Projector form of the quantum geometric tensor

How does a group of levels turn in Hilbert space when parameters change, and what part of that motion can be read off level by level? This guide answers with one object, the projector onto the group. At each pause, cover the lines below and write down your own prediction first.

1. Premises and conventions

H(λ) is a finite Hermitian matrix that depends smoothly on real parameters λa, λb, and so on. The symbol ∂a means ∂/∂λa. Near the point of interest, a group of N levels is separated by a gap from all other levels. Levels inside the group may cross or coincide.

P(λ) is the orthogonal projector onto the group, and R = 1 − P is its complement. Thus P² = P, P† = P, PR = 0 and Tr P = N.

P is smooth. To see this, draw a closed contour in the complex energy plane that encloses the group's levels and no others. Then

P = (1/2πi) ∮ dz (z − H)⁻¹.

Near the chosen point the same contour stays clear of the spectrum, so the integrand, and with it P, can be differentiated as often as H. Crossings inside the contour do no harm.

The quantum geometric tensor of the group is defined as

Q_ab = Tr(P ∂aP ∂bP).

The goal is to prove

Q_ab = g_ab − (i/2) Ω_ab,
g_ab = (1/2) Tr(∂aP ∂bP),
Ω_ab = i Tr(P [∂aP, ∂bP]),

and then to find which of g and Ω adds up over the levels of the group.

2. The derivative of a projector is off-diagonal

Pause and predict: P has a block inside the group and a block outside it. Which blocks of ∂aP can be nonzero?

Differentiate P² = P:

∂aP = (∂aP) P + P (∂aP).

Multiply by P from the left and from the right. Since P² = P,

P ∂aP P = 2 P ∂aP P, so P ∂aP P = 0.

Multiply instead by R on both sides. Both terms on the right contain PR or RP, so

R ∂aP R = 0.

What remains connects the group with its complement. Two exchange rules follow:

P ∂aP = P ∂aP R = ∂aP R,
R ∂aP = R ∂aP P = ∂aP P.

A derivative carries P into R, and R into P.

3. Splitting the tensor

Pause and predict: what happens to Q_ab when a and b are interchanged?

For any matrix X, (Tr X)* = Tr X†. All factors of Q_ab are Hermitian, so conjugation reverses their order:

Q_ab* = Tr(∂bP ∂aP P) = Tr(P ∂bP ∂aP) = Q_ba.

The real part of Q is therefore symmetric in a and b, and its imaginary part is antisymmetric. Define

g_ab = Re Q_ab = (Q_ab + Q_ba)/2,
Ω_ab = −2 Im Q_ab = i (Q_ab − Q_ba).

The second equality for Ω holds because Q_ab − Q_ba = 2i Im Q_ab. These definitions give Q_ab = g_ab − (i/2) Ω_ab at once. Inserting the trace for Q gives

Ω_ab = i Tr(P ∂aP ∂bP) − i Tr(P ∂bP ∂aP) = i Tr(P [∂aP, ∂bP]).

For the metric, insert 1 = P + R:

Tr(∂aP ∂bP) = Tr(P ∂aP ∂bP) + Tr(R ∂aP ∂bP).

The first term is Q_ab. In the second, use R ∂aP = ∂aP P and then the cyclic property:

Tr(R ∂aP ∂bP) = Tr(∂aP P ∂bP) = Tr(P ∂bP ∂aP) = Q_ba.

Hence Tr(∂aP ∂bP) = Q_ab + Q_ba = 2 g_ab, which is the stated form of the metric.

The metric measures a distance. Since P(λ + dλ) − P(λ) = Σa ∂aP dλa to first order,

(1/2) Tr[(P(λ + dλ) − P(λ))²] = Σab g_ab dλa dλb

to second order in dλ.

4. The same tensor in a frame of states

Choose smooth orthonormal states |u_n⟩, n = 1 to N, that span the group. Such a frame exists near any point λ0: take an orthonormal basis of the group at λ0, apply P(λ), and orthonormalise by the Gram–Schmidt procedure. Close to λ0 the projected vectors stay independent, so the procedure is smooth.

Differentiate P|u_n⟩ = |u_n⟩ and multiply by R:

R ∂bP |u_n⟩ = R |∂b u_n⟩,

because R P |∂b u_n⟩ = 0. By the exchange rules, P ∂aP ∂bP = P ∂aP R ∂bP. The trace becomes

Q_ab = Σn ⟨∂a u_n| R |∂b u_n⟩.

Pause and predict: is this Ω the curl of a Berry connection, and with which sign?

Take the convention A_b = i Σn ⟨u_n|∂b u_n⟩. Mixed second derivatives cancel in the curl:

∂aA_b − ∂bA_a = i Σn (⟨∂a u_n|∂b u_n⟩ − ⟨∂b u_n|∂a u_n⟩).

Insert 1 = P + R between the derivatives. The R part is i(Q_ab − Q_ba) = Ω_ab. For the P part, let B^a be the matrix with elements ⟨u_n|∂a u_m⟩. Orthonormality gives ⟨∂a u_n|u_m⟩ = −⟨u_n|∂a u_m⟩, so

Σnm ⟨∂a u_n|u_m⟩⟨u_m|∂b u_n⟩ = −Tr(B^a B^b).

This is symmetric in a and b and drops out of the difference. Therefore

Ω_ab = ∂aA_b − ∂bA_a.

For a group of levels, Ω is the trace of the Berry curvature matrix. The projector form gives it without any choice of frame.

5. What adds up, and what does not

Now split the group into subgroups s with projectors P_s:

P = Σs P_s, P_s P_t = 0 for s ≠ t.

Here each subgroup must itself be separated by a gap from the other levels near the chosen point. A subgroup may be a single level. Let Q^s, g^s and Ω^s be the tensors built from P_s.

Pause and predict: in Σs Q^s, which transitions are counted that Q leaves out?

The complement of subgroup s is larger than R:

1 − P_s = R + Σ(t ≠ s) P_t.

Use a frame in which each state belongs to one subgroup. The frame formula, applied to every subgroup, gives

Σs Q^s_ab = Q_ab + X_ab,

X_ab = Σ(s ≠ t) Σ(n in s, m in t) ⟨∂a u_n|u_m⟩⟨u_m|∂b u_n⟩.

X collects the motion of subgroups into one another. Its symmetry decides the matter. Interchange a and b, and move both derivatives by orthonormality:

⟨∂b u_n|u_m⟩⟨u_m|∂a u_n⟩ = (−⟨u_n|∂b u_m⟩)(−⟨∂a u_m|u_n⟩)
= ⟨∂a u_m|u_n⟩⟨u_n|∂b u_m⟩.

Summing over all ordered pairs and exchanging the names n and m returns X_ab. So X_ba = X_ab. Also X_ba = X_ab*, by direct conjugation of its terms. Hence X is real and symmetric, and the real and imaginary parts of the sum separate:

Ω_ab = Σs Ω^s_ab,
g_ab = Σs g^s_ab − X_ab.

The curvature is additive. The metric carries a correction, whose diagonal element is

X_aa = Σ(s ≠ t) Σ(n in s, m in t) |⟨u_m|∂a u_n⟩|² ≥ 0.

The metric of the whole group along a direction is thus at most the sum of the subgroup metrics. The two are equal precisely when no subgroup turns into another along that direction.

6. A quick check with three levels

Take H = n·J for spin 1, in dimensionless units, with n = (sin θ cos φ, sin θ sin φ, cos θ). The levels are m = 1, 0, −1. Their states are U|m⟩ with U = exp(−iφJz) exp(−iθJy), so that

|∂θ m⟩ = −iU Jy|m⟩,
|∂φ m⟩ = −iU (Jz cos θ − Jx sin θ)|m⟩.

The commutators [Jy, Jz] = iJx and [Jy, Jx] = −iJz, with ⟨m|Jx|m⟩ = 0, give

Ω_θφ = i⟨m|[Jy, Jz cos θ − Jx sin θ]|m⟩ = −m sin θ.

The metric is the variance of Jy:

g_θθ = ⟨m|Jy²|m⟩ = (2 − m²)/2.

Pause and predict: group the levels 1 and 0. What are Ω_θφ and g_θθ of the pair?

By additivity, the curvature of the pair is −sin θ + 0 = −sin θ. The metric follows from the complement: R projects onto the level −1, and ∂R = −∂P leaves Tr(∂P ∂P) unchanged. So the pair has g_θθ = 1/2, while the separate levels sum to 1/2 + 1 = 3/2. The difference, 1, is X_θθ.

7. A formula with energies

For a calculation it helps to replace derivatives of P by derivatives of H. Since H and P commute,

[∂bH, P] + [H, ∂bP] = 0.

Take this between an eigenstate ⟨m| outside the group and an eigenstate |n⟩ inside it:

⟨m|∂bH|n⟩ + (E_m − E_n)⟨m|∂bP|n⟩ = 0.

Solve for the element of ∂bP and insert it into Q_ab = Σn ⟨n|∂aP R ∂bP|n⟩:

Q_ab = Σ(n in group, m outside) ⟨n|∂aH|m⟩⟨m|∂bH|n⟩ / (E_m − E_n)².

No denominator vanishes, because n and m lie on opposite sides of a gap. Applied to each subgroup, the same formula shows that X_ab is the corresponding sum over pairs in different subgroups.

8. Illustration: the four valence bands of Si

The parameters are now the components of the wavevector k. Treat the bands of Si with a model that has two atoms, A and B, per cell and four hybrid orbitals on each atom. Spin–orbit coupling is left out, and each orbital band is counted once, so all results are for one spin direction.

Bond vectors δ_i, i = 1 to 4, lead from A to B. They have length d and tetrahedral directions, so δ_i·δ_j = −d²/3 for i ≠ j. The Bloch basis carries the phases of the atomic positions. In this basis

H(k) = [[−v1 J, −v2 D], [−v2 D†, −v1 J]],

where J is the 4 × 4 matrix of ones and D is diagonal with entries exp(ik·δ_i). The energy v1 couples hybrids on one atom, and v2 couples the two hybrids of a bond.

Setting the scale. At k = 0, D = 1. The matrix J has eigenvalue 4 once and 0 three times, so the levels are −4v1 ± v2 once each and ±v2 three times each. For v2 > 2v1 > 0, the four lowest are −4v1 − v2 and the triple level −v2, and the gap above them is 2v2 − 4v1. Set this equal to the direct gap of Si, 3.35 eV (compiled value, Tiago 2004, temperature not stated). With an assumed v1 = 1 eV, this gives v2 = 3.67 eV. The metrics below are results of this model.

The curvature. Let T exchange A and B. Then T H(k)* T = H(k), so every isolated group has T P* T = P. As T does not depend on k, conjugating the trace gives Q_ab* = Q_ab. Each Ω^s vanishes, and so does their sum.

The metric. Move along δ_1, with k = κδ_1/d. The four phases are κd once and −κd/3 three times. Evaluate at κ = 3π/(4d), which is the zone-boundary point L. A constant phase change of the B orbitals, which alters no trace, turns D into S = diag(−1, 1, 1, 1). The derivative becomes

∂H/∂κ = i v2 d [[0, G], [−G, 0]], G = diag(1, 1/3, 1/3, 1/3).

Pause and predict: states at L have the form (x, σx)/√2 with σ = ±1. Does ∂H/∂κ keep σ or reverse it?

Acting on (x, σx)/√2, it gives iσ v2 d (Gx, −σGx)/√2. It reverses σ, and the matrix elements have magnitude v2 d |y·Gx| for real unit vectors x and y. Inside one σ sector, H acts on x as −v1 J − σv2 S.

The doublet. Two vectors x are orthogonal to both (1, 0, 0, 0) and (0, 1, 1, 1). For them Jx = 0, Sx = x and Gx = x/3. The valence states have σ = +1 and energy −v2; their partners have σ = −1 and energy +v2. Each contributes (v2 d/3)²/(2v2)² = d²/36, so the doublet has

g^D = d²/18.

The singlets. In the basis (1, 0, 0, 0), (0, 1, 1, 1)/√3, the sector matrix is

−2v1 + [[v1 + σv2, −√3 v1], [−√3 v1, −v1 − σv2]].

Its levels are −2v1 ± ε_σ, with ε_σ = √(4v1² + v2² + 2σv1v2). The lower, valence state is x_σ = (cos α_σ, sin α_σ), and the upper one is y_σ = (−sin α_σ, cos α_σ), where

cos 2α_σ = −(v1 + σv2)/ε_σ, 0 < α_σ < π/2.

Since ε₋ > v2 − 2v1, the σ = −1 valence singlet lies below −v2, and the lowest conduction level −2v1 + ε₋ lies above −v2. The σ = +1 singlet is lower still because ε₊ > ε₋. All three subgroups are therefore isolated at L.

In the singlet basis G = diag(1, 1/3), and the required overlaps are

q = x₋·Gx₊ = cos α₋ cos α₊ + (1/3) sin α₋ sin α₊,
b₊ = y₋·Gx₊ = −sin α₋ cos α₊ + (1/3) cos α₋ sin α₊,
b₋ = y₊·Gx₋ = −sin α₊ cos α₋ + (1/3) cos α₊ sin α₋.

Valence-to-conduction denominators are (ε₊ + ε₋)². The denominator between the two valence singlets is (ε₊ − ε₋)². With

C_σ = v2² b_σ²/(ε₊ + ε₋)², W = v2² q²/(ε₊ − ε₋)²,

the separate singlets have g^σ = d²(C_σ + W). G does not mix the doublet with the singlets, so there is no further term.

Pause and predict: which of C₊, C₋ and W survives in the metric of all four bands?

W describes motion within the group and disappears. Thus

g(four bands) = d²(C₊ + C₋ + 1/18), X = 2W d².

The values along δ_1 at L are:

Lowest singlet: energy −6.99 eV, metric 0.301 d².
Second singlet: energy −5.19 eV, metric 0.461 d².
Doublet: energy −3.67 eV, metric 0.0556 d².
Sum of the separate metrics: 0.818 d².
Correction X: 0.574 d².
Metric of the four bands as one group: 0.244 d².

The sum of the separate metrics is 3.36 times the group metric. The excess is the turning of the two valence singlets into each other, counted once from each side. The projector onto all four bands does not register that motion, while the curvature, zero for each subgroup, is zero for the group as well.

The step in which W disappears from the metric of all four bands is shown here for a range of v1: the sum of the separate metrics, the correction X and the group metric, all at L along δ_1, with the direct gap held at 3.35 eV and v2 adjusted to it. The group metric stays well below the sum throughout, so the large excess does not hinge on the assumed v1 = 1 eV, marked by the vertical line.

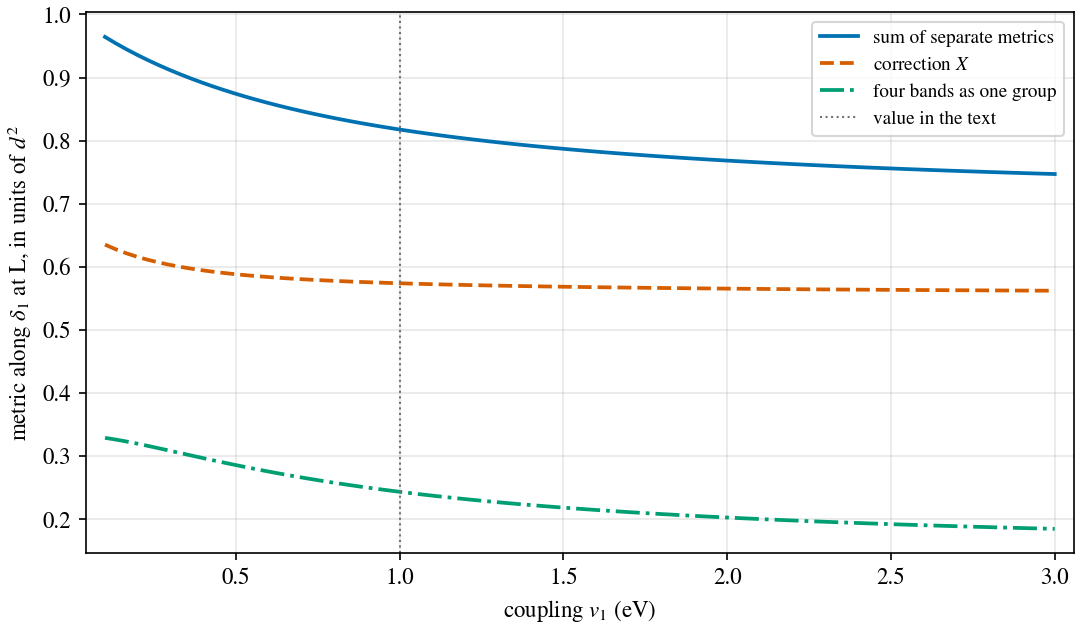

